TIN MÖSSBAUER SPLITTING RATIOS FOR OCTAHEDRAL ALKYLTIN COORDINATION

Result: in the additive point-charge model, the principal field gradients of regular octahedral RSnX₅, trans-R₂SnX₄ and cis-R₂SnX₄ are in the ratio 1 : 2 : −1. The trans dialkyl splitting is therefore twice the cis splitting in magnitude and opposite to it in sign.

Premises and conventions

Tin is at the origin and its six ligands lie on the half-axes ±x, ±y, ±z. R is an alkyl group and X is any other ligand. Each kind of ligand L has one constant [L], the same in all three compounds, and the contributions of the ligands add. The difference d = [R] − [X] is not zero.

The field gradient is V_ij = ∂²Φ/∂x_i∂x_j at the tin nucleus, where Φ is the electrostatic potential of the surroundings. Its principal axes are named so that |V_zz| ≥ |V_yy| ≥ |V_xx|, and the asymmetry is η = (V_xx − V_yy)/V_zz, which lies between 0 and 1. The symbol diag(a, b, c) lists the xx, yy and zz components of a tensor whose other components vanish.

COMMENT 1, on "each ligand contributes [L](3cos²θ − 1)"

Problem 1. A ligand of charge q lies at distance r from tin along the unit vector n. Find its full tensor, not just one component. Then show that a bond with axial symmetry about n gives a tensor of the same form, even if its charge is spread out.

Solution 1. The potential at a point x near the nucleus is Φ = q/(4πε₀|x − rn|). With u = x − rn, two differentiations give

∂²Φ/∂x_i∂x_j = (q/4πε₀)(3u_i u_j/|u|⁵ − δ_ij/|u|³).

At x = 0 we have u = −rn, and so

V_ij = [L] T_ij(n), with T_ij(n) = 3n_i n_j − δ_ij and [L] = q/(4πε₀r³).

The component along an axis at angle θ to the bond is [L](3cos²θ − 1), which is the quoted expression.

For a spread-out charge, take the traceless part of the gradient, which is the part that couples to a nuclear quadrupole moment. A symmetric tensor that is unchanged by every rotation about n has the form a n_i n_j + b δ_ij. Zero trace requires a + 3b = 0, so the tensor is (a/3)T_ij(n). The constant [L] may therefore be read as an effective bond constant a/3. The ratios below need the axial symmetry and the additivity, but not a literal point charge.

COMMENT 2, on "the X ligands can be left out"

Problem 2. Show that six equal ligands give no field gradient. Use this to write the gradient of any mixed R/X octahedron as a sum over the R sites.

Solution 2. The two sites on one axis have the same tensor, because T(−n) = T(n). For the three axes,

T(x) = diag(2, −1, −1)
T(y) = diag(−1, 2, −1)
T(z) = diag(−1, −1, 2)

and hence

T(x) + T(y) + T(z) = 0.

Six equal ligands give 2[X] times this sum, which is zero.

In a mixed octahedron, write the constant of every R ligand as [X] + d. The part with [X] now sits on all six sites and cancels. What remains is

V = d Σ T(n), summed over the R sites.

The X ligands have not been ignored: they enter through d = [R] − [X]. Setting [X] = 0 changes the scale of all three gradients by the same factor [R]/d and leaves their ratios alone.

COMMENT 3, on "two opposite alkyl groups double the gradient"

Problem 3. Find the gradients of RSnX₅ and trans-R₂SnX₄. Explain why the two opposite alkyl groups do not cancel.

Solution 3. Put the single R of RSnX₅ on +z. Then

V(mono) = d T(z) = d diag(−1, −1, 2), so V_zz = 2d and η = 0.

A direct count agrees. Along z, the R ligand gives 2[R], the X ligand opposite it gives 2[X], and the four X ligands in the xy plane give −4[X]. The total is 2[R] − 2[X] = 2d.

For the trans compound, put the second R on −z. Then

V(trans) = 2d T(z) = d diag(−2, −2, 4), so V_zz = 4d and η = 0.

The electric field at tin is a vector that changes sign with n, so the fields of two equal opposite ligands cancel. The field gradient contains the product n_i n_j, which does not change sign, so the gradients add.

COMMENT 4, on "the cis compound has a negative gradient"

Problem 4. Find the principal gradient of cis-R₂SnX₄, its direction and its asymmetry.

Solution 4. Put the two R ligands on +x and +y. Then

V(cis) = d[T(x) + T(y)] = d diag(1, 1, −2).

The component of largest magnitude is V_zz = −2d. Its axis is normal to the plane that contains tin and the two Sn–R bonds. Along either Sn–R bond the component is +d, which is not the principal value.

The identity of Comment 2 explains the sign. Since T(x) + T(y) = −T(z), two alkyl groups at right angles act like one alkyl group on the third axis with its constant d reversed. The same identity gives η = 0, although the molecule has no fourfold axis: the x and y axes each carry one R and one X, so V_xx = V_yy.

The three principal gradients are

RSnX₅: 2d
trans-R₂SnX₄: 4d
cis-R₂SnX₄: −2d

Division by 2d gives 1 : 2 : −1.

COMMENT 5, on "the splitting is proportional to the gradient"

Problem 5. The nuclear ground level has spin 1/2 and the excited level has spin I = 3/2 and quadrupole moment Q. Derive the line separation for any η. State which ratio is obtained with the sign and which without it.

Solution 5. A quadrupole operator has rank 2. It has no matrix elements within a level of spin 1/2, because two spins 1/2 cannot couple to 2. The ground level stays unsplit.

For the excited level, with e the positive elementary charge, the quadrupole energy operator is

H = eQ/[2I(2I − 1)] Σ V_ij I_i I_j = (eQ/6) Σ V_ij I_i I_j,

where the spin operators are in units of ħ. In the principal axes V_xx = −(1 − η)V_zz/2 and V_yy = −(1 + η)V_zz/2. With I(I + 1) = 15/4 this gives

H = (eQV_zz/12)[3I_z² − 15/4 + η(I_x² − I_y²)].

The term with η connects m = 3/2 with m = −1/2, and m = −3/2 with m = 1/2. Each pair gives the same 2 × 2 block, with diagonal entries 3 and −3 and off-diagonal entries √3 η, all multiplied by eQV_zz/12. The eigenvalues are

E = ±(eQV_zz/4)√(1 + η²/3).

The two excited sublevels are therefore separated by

|ΔE| = (|eQV_zz|/2)√(1 + η²/3).

For η = 0 a signed splitting can be defined as ΔE = E(m = ±3/2) − E(m = ±1/2) = eQV_zz/2. All three compounds have η = 0 and share the same Q, so their signed splittings are

eQd : 2eQd : −eQd = 1 : 2 : −1.

A line separation read without assigning the lines to values of |m| gives the magnitudes, in the ratio 1 : 2 : 1. Two consequences follow within the model. The separation distinguishes trans-R₂SnX₄ from cis-R₂SnX₄ by a factor of 2. It does not distinguish cis-R₂SnX₄ from RSnX₅ with the same ligands; the sign does.

The isomer shift moves both lines equally and drops out of their separation.

COMMENT 6, on a trans-dibutyltin carboxylate

Problem 6. A dibutyltin dicarboxylate, a model precursor for a tin-oxide resist, is idealized as a regular octahedron. The butyl groups are on ±z. Each of two chelating carboxylates supplies two oxygen atoms, one chelate on +x and +y, the other on −x and −y.

(a) Compare its splitting with that of a cis isomer with the same ligand constants.
(b) Take an assumed signed splitting of 2.0 mm/s for the corresponding monobutyl octahedron and an assumed nuclear transition energy of 24000 eV. Find the trans and cis splittings.
(c) Let each chelate have two unlike oxygen atoms, A and B, still on the octahedral axes. Find what happens to the trans splitting.

Solution 6.

(a) Here R is butyl and X is a carboxylate oxygen atom, so d = [Bu] − [O]. The four oxygen atoms have equal constants, and Comment 3 gives V_zz = 4d along the C–Sn–C axis. The cis isomer has V_zz = −2d. Hence

ΔE(trans)/ΔE(cis) = −2 and |ΔE(trans)|/|ΔE(cis)| = 2.

(b) The monobutyl splitting corresponds to V_zz = 2d. The ratio 1 : 2 : −1 then gives

trans: 4 mm/s
cis: −2 mm/s

A velocity v corresponds to the energy E_γ v/c by the first-order Doppler shift, where E_γ is the transition energy. The trans splitting is thus 3.20 × 10⁻⁷ eV. These values belong to the model, since they rest on the assumed inputs; the factor of 2 does not depend on those inputs.

(c) The sum over the six sites gives

V_zz = 4[Bu] − 2([A] + [B]) = 4D, with D = [Bu] − ([A] + [B])/2.

The mean of the two oxygen constants takes the place of [O]. The asymmetry depends on how the chelates are arranged.

First arrangement: like oxygen atoms are opposite each other, A on ±x and B on ±y. With p = ([A] − [B])/D,

V = D diag(−2 + 3p, −2 − 3p, 4).

For |p| ≤ 2/3 the z component remains the principal one, and η = 3|p|/2. The formula of Comment 5 becomes

|ΔE| = 2|eQD|√(1 + 3p²/4).

Second arrangement: like oxygen atoms are neighbours, A on +x and −y, B on −x and +y. Each of the two axes carries one A and one B. Then V_xx = V_yy, η = 0 and |ΔE| = 2|eQD|.

For an assumed p = 0.2, the first arrangement has η = 0.300, and its splitting is larger than that of the second by the factor 1.015. If D equals the d used in (b), the splitting rises from 4 mm/s to 4.06 mm/s. The difference between A and B enters the splitting through p², so to first order in p the trans splitting is fixed by the mean oxygen constant.

The trans splitting |ΔE| is plotted against p for both arrangements, with D held equal to the d of (b), where the monobutyl splitting is 2.0 mm/s. With like oxygen atoms opposite each other, the curve is flat at p = 0 and rises equally for either sign of p. With like oxygen atoms as neighbours, the splitting stays at 4 mm/s.

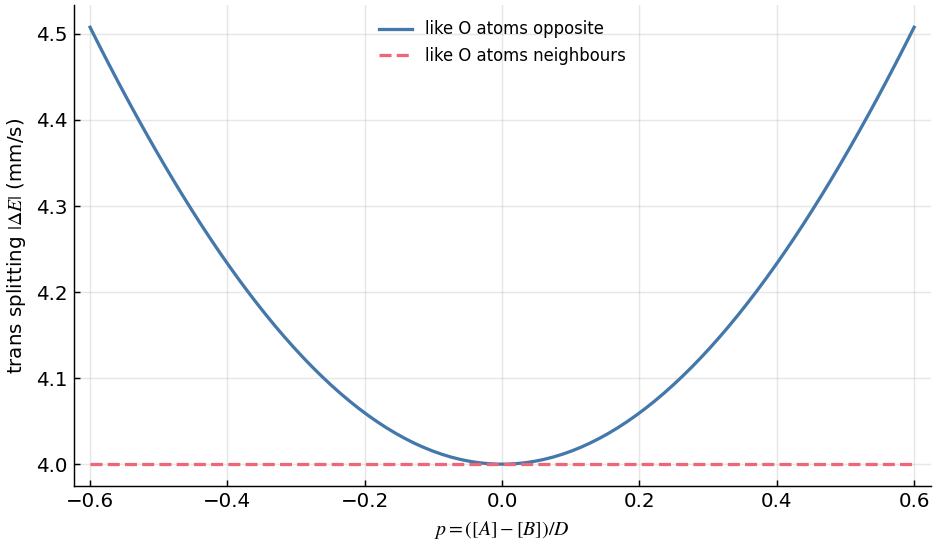

With four equal oxygen constants p = 0, both arrangements coincide, and the idealized trans-dibutyltin carboxylate has twice the splitting magnitude of its cis isomer.